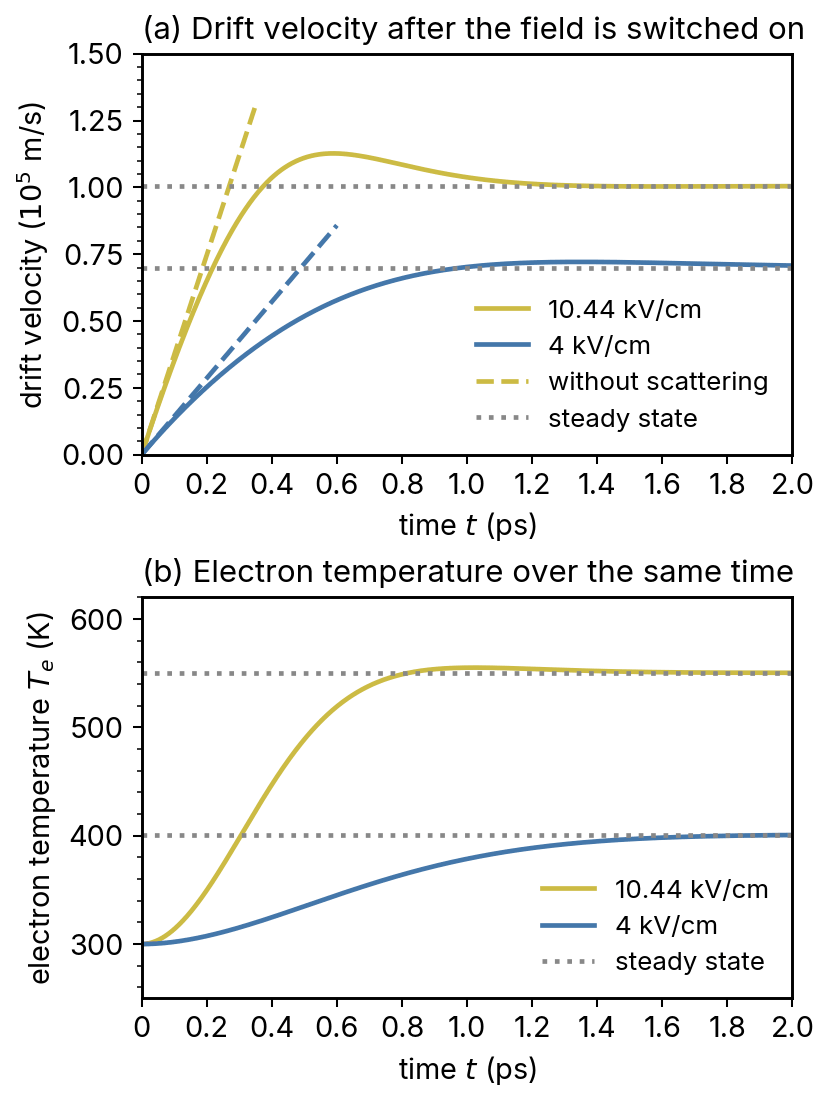

**Question for the next run:** does velocity overshoot get electrons across a short device sooner? The figure shows velocity, but the answer depends on distance, which is the area under a curve in panel (a).

**Estimate first.** Compare the yellow electrons, which start from rest, with imagined ones that move at the upper dotted velocity from $t=0$.

- *Distance lost:* the area between the dotted line and the yellow curve, up to their first crossing near 0.37 ps. A triangle gives $\tfrac12 \times 0.37\ \text{ps} \times 1.0\times10^5\ \text{m/s} \approx 19$ nm. The curve bulges into this triangle, so take about 16 nm.
- *Distance regained:* the hump above the dotted line. Treat it as a triangle too, with its base running from the crossing to about 1.2 ps, and read its height yourself.

Subtract. You should find a lasting lag of roughly 10 nm: the overshoot repays only part of the slow start. Blue repays a much smaller share still.

**Why the field matters.** In this model, hotter electrons scatter more often. Find the time of the yellow peak, then look straight down to panel (b): the electrons haven't yet reached their final temperature, so they are still scattering less than they will in steady state. Whether a stronger field can turn this delay into full repayment can't be settled from two curves.

**Plan**

1. Keep the model: balance equations for electrons with diamond-like properties, a thermal energy distribution and a 300 K lattice. Add $dx/dt=v$, where $x$ is the distance drifted and $v$ the drift velocity.
2. Run 4 and 10.44 kV/cm again, then 15, 20 and 30 kV/cm. Record the lag $L=v_s t-x$, where $v_s$ is the steady velocity at each field.
3. Start one more run from the blue steady state and switch to 10.44 kV/cm. Those electrons already move, which cuts the initial loss, but they are also warmer, which should shrink the hump.

**Decision:** if $L$ falls below zero, overshoot beats steady drift over the distance $x$ reached by then. If it stays positive, it doesn't.

The run behind this took 0.04 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
